# Capacitive boosting of an inhibited vertical channel

## Result

A segment of a vertical polysilicon channel is connected to a potential $V_0$ while its cells are on, and is then isolated. Afterwards the gate of cell $i$ rises by $\Delta V_i$. The channel of the segment reaches

$$V = V_0 + \frac{\sum_i C_i\,\Delta V_i}{\sum_i C_i + C_p}. \qquad (1)$$

For $N$ equal cells, of which one gate rises by $\Delta V_{pgm}$ and the other $N-1$ rise by $\Delta V_{pass}$,

$$V = V_0 + G\left[\Delta V_{pass} + \frac{\Delta V_{pgm}-\Delta V_{pass}}{N}\right],\qquad G=\frac{NC}{NC+C_p}. \qquad (2)$$

The extra rise of the program gate enters with weight $G/N$, because one gate carries one part in $N$ of the gate capacitance.

**Symbols.** $C_i$ is the capacitance between gate $i$ and the channel, with the common value $C$ for equal cells. $C_p$ is the capacitance from the segment to all electrodes whose potentials stay fixed after isolation, including the gates of the cut-off cells at its ends. $V$ is the potential of the channel electrons, measured from the grounded source line. Thresholds are gate voltages measured relative to $V$.

**Premises.**

1. The cells of the segment stay on, so that the segment has one common potential $V$.
2. The cells at both ends stay cut off, and no charge enters or leaves the segment by leakage, tunnelling or generation.
3. The capacitances, the thresholds and the charge stored in the cells are constant during the rise.
4. All gates of the segment first rise by $\Delta V_{pass}$. The program gate then rises by the remaining $\Delta V_{pgm}-\Delta V_{pass}$, which is positive.

## Setting

The model segment has 10 equal cells between two cut-off cells. The parasitic capacitance is assumed to be $C_p/C=$ 2, and the highest threshold in the segment is assumed to be 2 V. The operating conditions are:

| Quantity | Value |
|---|---|
| Channel potential at isolation, $V_0$ | 1 V |
| Potential of every gate in the segment at isolation, $V_{g0}$ | 4 V |
| Pass-gate rise, $\Delta V_{pass}$ | 6 V |
| Program-gate rise, $\Delta V_{pgm}$ | 16 V |

With these values $G=$ 0.833, and equation (2) gives $V=$ 6.83 V.

## A wrong derivation

**This derivation is wrong, and so is its answer.** It splits the rise into the two steps of premise 4.

*Step W1.* All $N$ gates rise by $\Delta V_{pass}$. The channel follows with the coupling ratio $G$:

$$\delta_1 = G\,\Delta V_{pass}.$$

*Step W2.* The program gate rises further by $\Delta V_{pgm}-\Delta V_{pass}$. The channel follows this rise with its coupling ratio as well:

$$\delta_2 = G\,(\Delta V_{pgm}-\Delta V_{pass}).$$

*Step W3.* The sum of the two steps is

$$V_{wrong}=V_0+\delta_1+\delta_2 = V_0+G\,\Delta V_{pgm}.$$

In the setting this wrong formula gives 14.33 V.

## The symptom

The pass rise has dropped out of the answer. According to $V_{wrong}$, the channel would reach the same potential whether the other $N-1$ gates rose with the program gate or stood still. Yet each of those gates is coupled to the channel by the same capacitance $C$ as the program gate.

The charge balance turns this suspicion into a contradiction. If the channel rises by $\delta$, the charge of the segment changes by

$$\Delta Q=(NC+C_p)\,\delta-C\left[(N-1)\Delta V_{pass}+\Delta V_{pgm}\right].$$

Isolation requires $\Delta Q=0$. Inserting $\delta=G\,\Delta V_{pgm}$ and using $(NC+C_p)G=NC$ gives instead

$$\Delta Q_{wrong}=(N-1)\,C\,(\Delta V_{pgm}-\Delta V_{pass}).$$

This is positive for $N>1$, so electrons would have to leave a segment that has no open path. In the setting the unexplained charge is $C$ times 90 V.

The wrong answer also violates premise 1. The pass gates end at 10.00 V, below the claimed channel potential. The pass cell with the highest threshold would have an overdrive, defined as gate potential minus channel potential minus threshold, of -6.33 V. It would be off, although the derivation counted it as on.

## The faulty line

The fault is in step W2. The ratio $G=NC/(NC+C_p)$ belongs to a common rise of all $N$ gates, since its numerator contains all $N$ gate capacitances. In step W2 one gate moves. Its capacitance $C$ belongs in the numerator, while the $N-1$ gates that stand still join $C_p$ as a load on the channel. The correct ratio for this step is

$$\frac{C}{NC+C_p}=\frac{G}{N}.$$

Step W1 is correct, because all $N$ gates do move together there.

## The mended derivation

### General capacitances

Let gate $i$ have the potential $V_{gi}$ and the threshold $V_{Ti}$, and let $V_P$ be a constant that represents the fixed electrodes. The mobile charge of the segment is

$$Q=\sum_i C_i\,(V-V_{gi}+V_{Ti})+C_p\,(V-V_P).$$

At isolation $V=V_0$. After the rise each $V_{gi}$ has become $V_{gi}+\Delta V_i$. The thresholds and $V_P$ are constant, so they cancel in the difference between the two states:

$$0=\sum_i C_i\,(V-V_0-\Delta V_i)+C_p\,(V-V_0).$$

Collecting the terms in $V-V_0$ gives

$$\left(\sum_i C_i+C_p\right)(V-V_0)=\sum_i C_i\,\Delta V_i,$$

which is equation (1). Different thresholds within the segment therefore leave the final potential unchanged as long as the premises hold.

### Equal cells

With one program gate and $N-1$ pass gates,

$$\sum_i C_i\,\Delta V_i=C\left[(N-1)\Delta V_{pass}+\Delta V_{pgm}\right]
=NC\left[\Delta V_{pass}+\frac{\Delta V_{pgm}-\Delta V_{pass}}{N}\right].$$

Division by $NC+C_p$ gives equation (2).

### The second step by itself

The same answer follows when step W2 is repaired in place. During this step the program gate rises by $D=\Delta V_{pgm}-\Delta V_{pass}$ and the channel by $\delta_2$. Charge conservation requires

$$C\,(D-\delta_2)=\left[(N-1)C+C_p\right]\delta_2,$$

so that

$$\delta_2=\frac{C}{NC+C_p}\,D=\frac{G}{N}\,(\Delta V_{pgm}-\Delta V_{pass}).$$

In the setting $\delta_1=$ 5.00 V and $\delta_2=$ 0.83 V. Added to $V_0$, they give 6.83 V, in agreement with equation (2).

Step W2 is where the wrong and the correct channel potential part when both are plotted against the rise of the program gate since isolation, with $N=$ 10, $C_p/C=$ 2, $V_0=$ 1 V and $\Delta V_{pass}=$ 6 V held fixed. The curves coincide while all gates rise together. Once the pass gates stand still, the slope of the correct curve drops from $G$ to $G/N$, whereas the wrong curve continues with slope $G$.

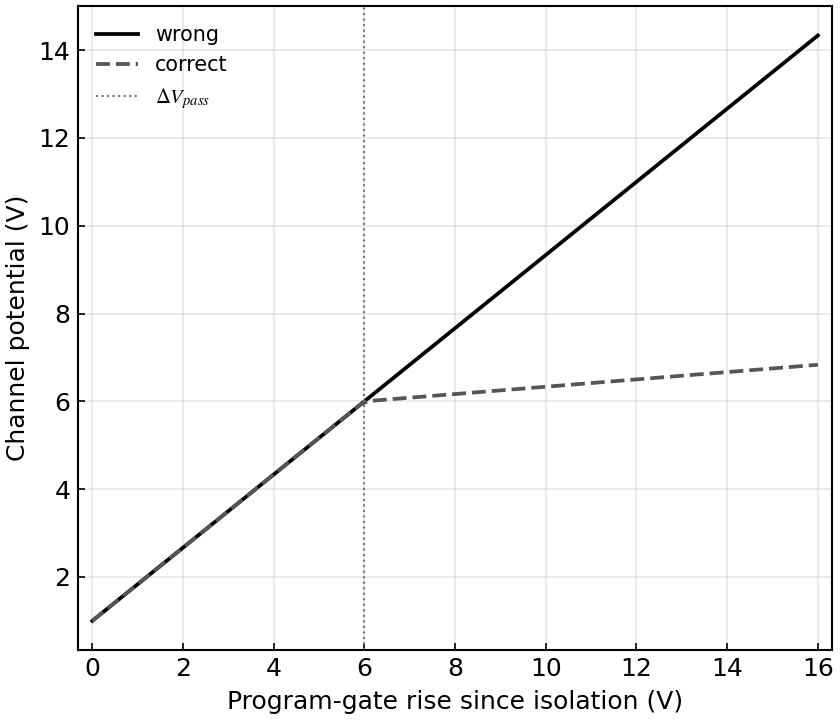

### The cells stay on

The derivation used premise 1, which can now be checked. Between isolation and the final state, the overdrive of a pass cell changes by

$$\Delta V_{pass}-(V-V_0)=\frac{C_p\,\Delta V_{pass}-C\,(\Delta V_{pgm}-\Delta V_{pass})}{NC+C_p}.$$

The final overdrive is therefore no smaller than the initial one if

$$\frac{C_p}{C}\ge\frac{\Delta V_{pgm}-\Delta V_{pass}}{\Delta V_{pass}}.$$

In the setting the right-hand side is 1.67, which is below the assumed ratio of 2. For the pass cell with the highest threshold, the overdrive is

- 1.00 V at isolation,
- 2.00 V after the common rise,
- 1.17 V after the extra rise of the program gate.

Within each step the overdrive depends linearly on the gate rise, so positive values at the ends of a step imply positive values throughout it. Pass cells with lower thresholds have a larger overdrive. The program cell gains overdrive in both steps, because the channel follows its gate with the ratios $G<1$ and $G/N<1$. Hence every cell of the segment stays on.

## Size of the error

Subtracting equation (2) from the wrong formula gives

$$V_{wrong}-V=G\left(1-\frac1N\right)(\Delta V_{pgm}-\Delta V_{pass}).$$

The error vanishes for $N=1$, where the program gate is the whole gate capacitance, and for $\Delta V_{pgm}=\Delta V_{pass}$, where all gates move together. A check in either of these cases cannot reveal the fault.

For the segment of 10 cells the two answers compare as follows. The last row is the program-gate potential minus the channel potential.

| Quantity | Wrong | Correct |
|---|---|---|
| Channel rise | 13.33 V | 5.83 V |
| Final channel potential | 14.33 V | 6.83 V |
| Gate-to-channel voltage of the program cell | 5.67 V | 13.17 V |

The channel potential is overstated by 7.50 V, and the gate-to-channel voltage of the inhibited program cell is understated by the same amount. The wrong channel rise is 2.29 times the correct one. This factor is

$$\frac{V_{wrong}-V_0}{V-V_0}=\frac{\Delta V_{pgm}}{\Delta V_{pass}+(\Delta V_{pgm}-\Delta V_{pass})/N},$$

which does not contain $C_p$. A better value of the parasitic capacitance therefore cannot repair the wrong formula.

## Consequences for the gate voltages

Differentiating equation (2) separates the influence of the two gate rises:

$$\frac{\partial V}{\partial \Delta V_{pgm}}=\frac{G}{N},\qquad
\frac{\partial V}{\partial \Delta V_{pass}}=G\,\frac{N-1}{N}.$$

In the setting, one additional volt on the program gate lifts the channel by 0.083 V, while one additional volt on all pass gates lifts it by 0.750 V. The pass gates are the stronger lever by the factor $N-1$, their number.

For vanishing parasitic capacitance, $G\to1$ and the channel rise becomes the mean of the $N$ gate rises. The wrong formula gives the largest gate rise in that limit instead of the mean.